Logarithmic advance of the elastic tunnelling front in an HfO₂ gate layer

PROBLEM

Electrons in a transistor channel tunnel elastically into traps in a model HfO₂ gate layer. Depth x is measured from the channel interface (x = 0) towards the gate (x = d). All traps are empty at time t = 0, when capture begins.

Given data
Barrier height: φ_B = 1.5 eV, measured from the electron energy up to the oxide conduction-band edge
Layer thickness: d = 5 nm
Observation times: t₁ = 10⁻⁶ s, t₂ = 10⁻³ s, t₃ = 1 s

Assumed model parameters
Tunnelling mass in the oxide: m* = 0.2 m_e, with m_e the free-electron mass
Capture time extrapolated to the interface: τ₀ = 10⁻¹⁰ s
Density of traps that take part, per unit volume: N_t = 10¹⁸ cm⁻³

Premises
1. The barrier has the same height at every depth, and the charge of filled traps does not bend it.
2. The electrons have a single energy and move along x. Their wave in the oxide is the decaying exponential.
3. The traps are identical and uniformly distributed, and their levels are aligned with the electron energy. Each takes at most one electron, independently of the others.
4. The channel states at this energy stay occupied, so that a captured electron finds no empty state to return to. Exchange with the gate and between traps is left out.
5. The exponential law for the capture time, derived below for traps inside the oxide, is applied from x = 0 to x = d.

Find
(a) the decay constant κ and the distance the front advances per decade of time;
(b) the depth of the front at the three times;
(c) the number of filled traps per unit area added per decade;
(d) the total number of filled traps per unit area at the three times, and the deviation from the logarithmic law between t₂ and t₃;
(e) the time at which the front reaches the gate side.

SOLUTION

Result

The capture time at depth x is

τ(x) = τ₀ exp(2κx), with κ = √(2m*φ_B)/ħ.

The front is defined as the depth at which τ(x) = t. It lies at

x_f(t) = ln(t/τ₀)/(2κ), for τ₀ ≤ t ≤ τ_d, where τ_d = τ₀ exp(2κd).

A trap at the front is filled with probability 1 − 1/e. For τ₀ ≪ t ≪ τ_d, each decade of time adds

Δn₁₀ = N_t ln(10)/(2κ)

filled traps per unit area. For the stated data the front advances 0.410 nm per decade, and Δn₁₀ = 4.10 × 10¹⁰ cm⁻². These values belong to the model with its assumed parameters.

Proof 1: the capture time

Take the electron energy as the zero of energy. In the oxide the wave function ψ obeys

−(ħ²/2m*) d²ψ/dx² + φ_B ψ = 0.

The solution that decays away from the channel is ψ(x) = A exp(−κx). Insertion gives ħ²κ²/(2m*) = φ_B, hence the stated κ.

Let a trap centred at x have the real bound state χ(s − x) and the short-range potential W(s − x), where s is the position along the depth axis and W lies wholly inside the oxide. The matrix element for capture is

M(x) = ∫ χ(s − x) W(s − x) A exp(−κs) ds.

The substitution s = x + v takes the depth out of the integral:

M(x) = exp(−κx) M₀, with M₀ = A ∫ χ(v) W(v) exp(−κv) dv.

For weak coupling to a continuum of channel states with density ρ at the trap energy, Fermi's golden rule gives the capture rate

1/τ(x) = (2π/ħ) |M(x)|² ρ = (2π/ħ) |M₀|² ρ exp(−2κx).

This is τ(x) = τ₀ exp(2κx) with τ₀ = ħ/(2π|M₀|²ρ). The factor 2 in the exponent comes from squaring the matrix element.

Proof 2: the shape of the front

Let p(x,t) be the probability that a trap at depth x is filled. Capture acts on empty traps, and return is blocked by premise 4, so

∂p/∂t = (1 − p)/τ(x), with p(x,0) = 0.

The solution is p(x,t) = 1 − exp[−t/τ(x)]. Writing t/τ(x) = exp[−2κ(x − x_f)] turns it into

p(x,t) = 1 − exp{−exp[−2κ(x − x_f(t))]}.

Time enters through x_f alone. The profile therefore moves into the oxide without changing its shape, and its position is linear in ln t. At x = x_f the probability is 1 − 1/e.

How does the filled region grow between the three observation times? The curves show p(x,t) across the layer at t₁, t₂ and t₃, for φ_B = 1.5 eV, m* = 0.2 m_e and τ₀ = 10⁻¹⁰ s. Each step of three decades in time shifts the same profile by the same distance towards the gate, and its crossing with the horizontal line marks x_f.

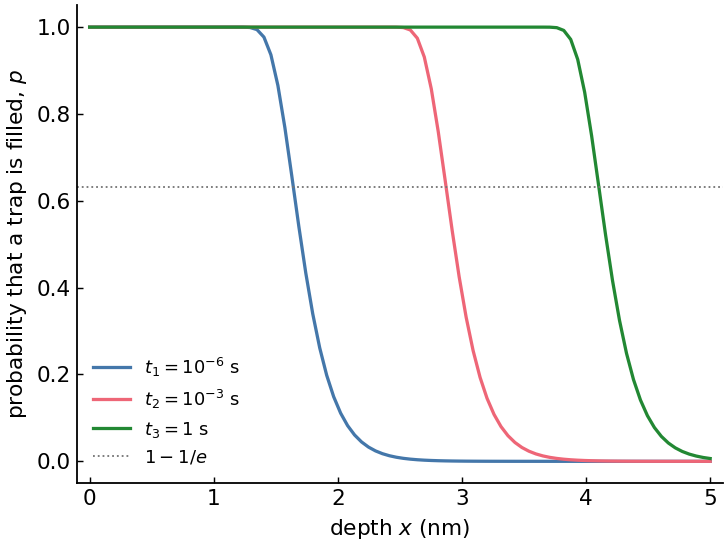

The front has a finite width. Filling of 9/10 requires t/τ = ln 10, and filling of 1/10 requires t/τ = ln(10/9). The distance between these two depths is

w = ln[ln(10)/ln(10/9)]/(2κ) = 0.550 nm.

Proof 3: the number of filled traps

The mean number of filled traps per unit area is

n(t) = N_t ∫₀^d {1 − exp[−t/τ(x)]} dx.

Put u = t/τ(x). Then dx = −du/(2κu), and u runs from t/τ₀ at the channel to t/τ_d at the gate side. Hence

n(t) = [N_t/(2κ)] [S(t/τ₀) − S(t/τ_d)],

S(z) = ∫₀^z [(1 − e^(−u))/u] du = ln z + γ + E₁(z).

Here γ is Euler's constant and E₁(z) = ∫_z^∞ (e^(−u)/u) du. The second form of S follows by splitting the integral at u = 1 and using

γ = ∫₀¹ [(1 − e^(−u))/u] du − ∫₁^∞ (e^(−u)/u) du.

Since z dS/dz = 1 − e^(−z), differentiation gives

dn/d(ln t) = [N_t/(2κ)] [exp(−t/τ_d) − exp(−t/τ₀)].

For τ₀ ≪ t ≪ τ_d the second bracket tends to 1. Integration over one decade, for which ln t grows by ln 10, then gives Δn₁₀ = N_t ln(10)/(2κ).

In the same range the count itself becomes

n(t) ≈ N_t [x_f(t) + γ/(2κ)].

A sharp boundary at x_f would give N_t x_f. The smooth profile adds the constant N_t γ/(2κ), which cancels in the difference between two times. The increment per decade is therefore the same for the sharp and the smooth front.

Numerical evaluation

(a) Decay constant and advance per decade

√(2m*φ_B) = 2.96 × 10⁻²⁵ kg m s⁻¹

κ = (2.96 × 10⁻²⁵ kg m s⁻¹)/(1.05 × 10⁻³⁴ J s) = 2.81 × 10⁹ m⁻¹ = 2.81 nm⁻¹

The units reduce to m⁻¹ because 1 J s = 1 kg m² s⁻¹. The length that sets the scale of the front is

1/(2κ) = 0.178 nm,

and the advance per decade is

Δx₁₀ = ln(10)/(2κ) = 2.30 × 0.178 nm = 0.410 nm.

(b) Depth of the front

At t₁, t₁/τ₀ = 10000 and x_f = 0.178 nm × ln(t₁/τ₀) = 1.64 nm.
At t₂, t₂/τ₀ = 1.00 × 10⁷ and x_f = 2.87 nm.
At t₃, t₃/τ₀ = 1.00 × 10¹⁰ and x_f = 4.10 nm.

Successive times are three decades apart, so successive depths differ by 3Δx₁₀ = 1.23 nm.

(c) Filled traps added per decade

With Δx₁₀ = 4.10 × 10⁻⁸ cm,

Δn₁₀ = N_t Δx₁₀ = (10¹⁸ cm⁻³)(4.10 × 10⁻⁸ cm) = 4.10 × 10¹⁰ cm⁻².

(d) Total count and deviation from the logarithmic law

The time constant at the gate side is needed first:

2κd = (5 nm)/(0.178 nm) = 28.1

τ_d = τ₀ exp(2κd) = 154 s.

For z > 1, E₁(z) is smaller than e^(−z). The smallest value of t/τ₀ here is 10000, so E₁(t/τ₀) does not affect the printed digits. The count is then

n(t) = [N_t/(2κ)] [ln(t/τ₀) + γ − S(t/τ_d)],

with the prefactor N_t/(2κ) = 1.78 × 10¹⁰ cm⁻². It gives

n(t₁) = 1.74 × 10¹¹ cm⁻²
n(t₂) = 2.97 × 10¹¹ cm⁻²
n(t₃) = 4.20 × 10¹¹ cm⁻².

From t₂ to t₃ the logarithmic law predicts an increase of

3Δn₁₀ = 1.2309 × 10¹¹ cm⁻².

The integral over the smooth profile in the finite layer gives

n(t₃) − n(t₂) = 1.2297 × 10¹¹ cm⁻².

The integral is lower by 0.0939 % of the predicted increase. This shortfall comes from the gate side: the leading edge of the profile has begun to reach x = d, beyond which there are no traps to fill.

(e) Arrival at the gate side

Setting x_f = d gives t = τ_d = 154 s. At this time exp(−t/τ_d) = 1/e, so the slope dn/d(ln t) has fallen to 1/e of its plateau value N_t/(2κ), apart from the term exp(−τ_d/τ₀). At later times the count approaches the total number of traps per unit area,

N_t d = 5.00 × 10¹¹ cm⁻².

Consequences for changed parameters

The interface time τ₀ sets the position of the front but not its advance per decade. If τ₀ is ten times as large, x_f at a fixed time within the stated range is smaller by Δx₁₀, while Δn₁₀ keeps its value.

The barrier and the mass enter through κ, so Δn₁₀ is proportional to N_t/√(m*φ_B). A barrier four times as high halves the number of filled traps added per decade. A measured Δn₁₀ therefore fixes the ratio N_t/κ, and a value of N_t follows from it once m* and φ_B are specified.